Dear colleague,

A bubble that grows and collapses near your wafer gains momentum toward it. For an empty, nearly spherical bubble this Kelvin impulse is, to leading order in Rm/h,

I = C Rm⁵ √(ρP) / h²,  C = (2π/3) √(2/3) B(7/6, 3/2) = 0.934.

Here Rm is the maximum radius, h the distance from the bubble centre to the wafer, ρ the liquid density, and P the constant excess of the far liquid pressure over the pressure in the bubble. B is the beta function, B(a, b) = ∫₀¹ uᵃ⁻¹ (1 − u)ᵇ⁻¹ du. I derive the result twice, first from the flow along the wafer and then from the action of the pulsation.

PREMISES AND SIGNS

The liquid is incompressible and inviscid, and its flow is irrotational, with velocity ∇φ. Gravity and surface tension are left out. The wafer is the rigid plane z = 0, the liquid fills z > 0, and the bubble surface is S. The unit normal n points out of the liquid, so on S it points into the bubble. The Kelvin impulse is

K = ρ ∮ φ n dS, taken over S.

It starts from zero. I is the final value of −K_z, so a positive I points toward the wafer. A dot denotes a time derivative. The attraction is evaluated with the bubble centre held at h, and the reaction of its translation on the radial motion is left out.

FIRST DERIVATION: MOMENTUM AND THE FLOW ALONG THE WAFER

Step 1. The rate of change of K.

Enclose the bubble in a large fixed hemisphere standing on the wafer. For the liquid inside, the transport theorem gives

d/dt ∫ ∇φ dV = ∫ ∇(∂φ/∂t) dV + ∮ ∇φ (∂φ/∂n) dS,

where the last integral runs over S, the one moving boundary. Turn both volume integrals into surface integrals by the gradient theorem. The contributions of the fixed surfaces are equal on the two sides and cancel. What remains is

dK/dt = ρ ∮ [ (∂φ/∂t) n + ∇φ (∂φ/∂n) ] dS over S.

On S, Bernoulli's equation reads ∂φ/∂t = P/ρ − ½|∇φ|². The uniform term P/ρ integrates to zero over a closed surface, so

dK/dt = ρ ∮ [ ∇φ (∂φ/∂n) − ½|∇φ|² n ] dS over S.

Step 2. Moving the integral to the wafer.

Because ∇²φ = 0, this integral vanishes when taken over the whole boundary of the liquid. On a hemisphere of radius L the speed falls as 1/L², so its share falls as 1/L² and vanishes for L → ∞. The integral over S is therefore minus the integral over the wafer. There ∂φ/∂n = 0 and n_z = −1, which leaves

dK_z/dt = −½ρ ∫ |∇φ|² dS over the wafer.

The minus sign shows that the impulse grows toward the wafer during growth and collapse alike.

Step 3. The force.

To leading order the bubble is a point source of volume rate m = 4πR²Ṙ. An equal image source at z = −h makes the wafer impermeable. At distance s from the foot of the perpendicular through the bubble centre, the two sources give the tangential speed

w = m s / [2π (s² + h²)^(3/2)].

The force toward the wafer is then

F = ½ρ ∫₀^∞ w² 2πs ds = (ρm²/4π) ∫₀^∞ s³/(s² + h²)³ ds.

The last integral equals 1/(4h²), so

F = ρm²/(16πh²) = πρR⁴Ṙ²/h².

Step 4. The radial motion.

To leading order the radial speed at distance r from the centre is R²Ṙ/r², and the kinetic energy of the liquid is 2πρR³Ṙ². Energy conservation, with Ṙ = 0 at R = Rm, reads

2πρR³Ṙ² + (4π/3)PR³ = (4π/3)PRm³,

and therefore

Ṙ² = (2P/3ρ) (Rm³/R³ − 1).

Step 5. The time integral.

Growth and collapse contribute equally. With dt = dR/|Ṙ| and x = R/Rm,

I = 2 ∫₀^Rm (πρR⁴|Ṙ|/h²) dR
  = (2π/h²) √(2ρP/3) Rm⁵ ∫₀¹ x^(5/2) √(1 − x³) dx.

The substitution u = x³ turns the last integral into (1/3) ∫₀¹ u^(1/6) (1 − u)^(1/2) du = B(7/6, 3/2)/3. This gives the stated result.

SECOND DERIVATION: THE ACTION OF THE PULSATION

This route uses neither the force F nor the flow along the wafer.

Step 1. The impulse as a canonical momentum.

Describe the bubble as a sphere with coordinates R and h. Its potential is linear in the two speeds: φ = Ṙφ₁ + ḣφ₂, with ∂φ₂/∂n = n_z on S and zero on the wafer. For the kinetic energy T = ½ρ ∫ |∇φ|² dV, Green's theorem gives

∂T/∂ḣ = ρ ∫ ∇φ·∇φ₂ dV = ρ ∮ φ n_z dS = K_z.

The Lagrangian is T − (4π/3)PR³. Its potential energy does not contain h, so Lagrange's equation for h is dK_z/dt = ∂T/∂h.

Step 2. The kinetic energy near the wafer.

Hold h fixed. Since ∂φ/∂n = −Ṙ on S, T equals −½ρm times the mean of φ over S. The bubble's own source contributes −m/(4πR) to this mean. The image potential is harmonic inside the sphere, so its mean is its value at the centre, −m/(8πh). To first order in R/h,

T = ½MṘ²,  M = 4πρR³ [1 + R/(2h)].

The wafer adds inertia to the pulsation, and the addition grows as h shrinks.

Step 3. The impulse as a derivative of the action.

The energy of the pulsation is E = (4π/3)PRm³, and its action over growth and collapse is

J(E, h) = 2 ∫₀^Rm √{2M [E − (4π/3)PR³]} dR.

The turning point Rm depends on E and P but not on h. Differentiating at fixed E, with M|Ṙ| equal to the square root above, gives

∂J/∂h = 2 ∫₀^Rm ½(∂M/∂h)|Ṙ| dR = ∫ ½(∂M/∂h)Ṙ² dt = ∫ (∂T/∂h) dt.

By Step 1 this is the total change of K_z. Hence I = −∂J/∂h.

Step 4. Evaluation.

Insert M and expand its square root to first order in R/h:

J = 8π √(2ρP/3) ∫₀^Rm R^(3/2) √(Rm³ − R³) [1 + R/(4h)] dR.

Differentiation with respect to h leaves

I = (2π/h²) √(2ρP/3) ∫₀^Rm R^(5/2) √(Rm³ − R³) dR.

Set R = Rm (sin θ)^(2/3). The integral becomes

(2/3) Rm⁵ ∫₀^(π/2) (sin θ)^(4/3) cos²θ dθ = Rm⁵ B(7/6, 3/2)/3,

and the result is again I = C Rm⁵ √(ρP)/h².

YOUR BUBBLE

Take Rm = 20 µm and h = 60 µm, with the sapphire wafer treated as the rigid plane. For the water I use a model liquid with an assumed density of 1000 kg/m³ and an assumed P of 100 kPa. The impulse toward the wafer is

I = 8.31 × 10⁻¹² kg m/s.

The duration of growth and collapse follows from the same radial law. The substitution for R used above gives

τ = 2 ∫₀^Rm dR/|Ṙ| = (2/3) Rm √(3ρ/2P) B(5/6, 1/2) = 3.66 × 10⁻⁶ s.

The mean force toward the wafer is therefore I/τ = 2.27 × 10⁻⁶ N. At fixed ρ and P, doubling h divides the impulse by 4, while doubling Rm at fixed h multiplies it by 32.

The second derivation also lets you gauge one part of the expansion in Rm/h. If the factor 1 + R/(2h) stays unexpanded in J, the integrand for I acquires the factor 1/√[1 + R/(2h)]. For your ratio Rm/h this multiplies the impulse by 0.945.

The impulse I toward the wafer is plotted against the distance h, to leading order and with the factor 1 + R/(2h) left unexpanded, for Rm = 20 µm, ρ = 1000 kg/m³ and P = 100 kPa. Both curves fall as the bubble is moved away from the wafer; the unexpanded one lies lower, and the gap between them closes with growing h.

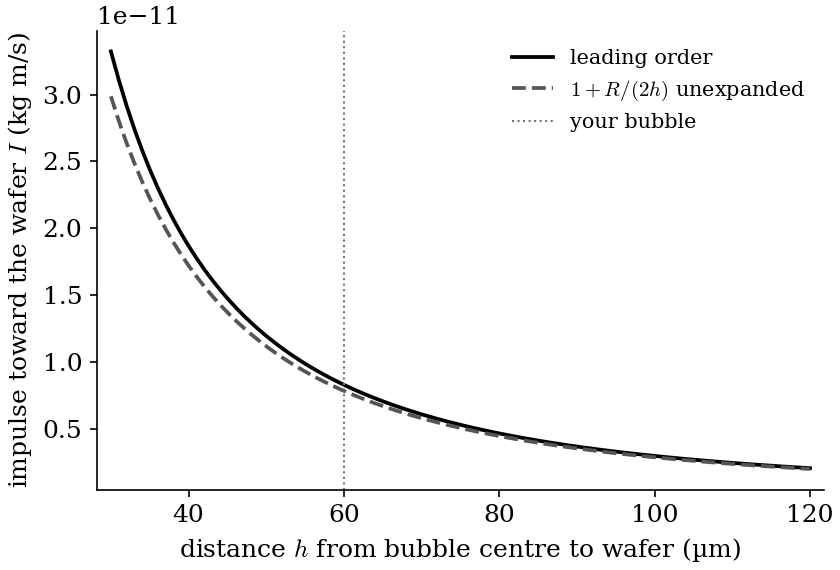

WHAT EACH ROUTE ASSUMES

The first route needs a uniform pressure in the bubble and a flow that dies away far from it. Up to the integral over the wafer it does not assume a spherical bubble. The sphere enters with the point source and the radial law. The force F = πρR⁴Ṙ²/h² does not require a constant P: if the far pressure varies in time but is uniform in space, you can insert a measured R(t) and integrate F over time. The constant P and the empty bubble enter in Step 4, where the radial law is taken for unbounded liquid.

The second route assumes a sphere from the start, because R and h are its sole coordinates. It also takes P as constant; E is then conserved, and the action can be written as an integral over R. In return it needs no pressure or speed at the wafer: the wafer enters through the single term R/(2h) in the inertia.

Both routes share the ideal liquid, the rigid plane, the centre held at h and the leading order in Rm/h. Their agreement checks the attraction and the coefficient C within these shared premises.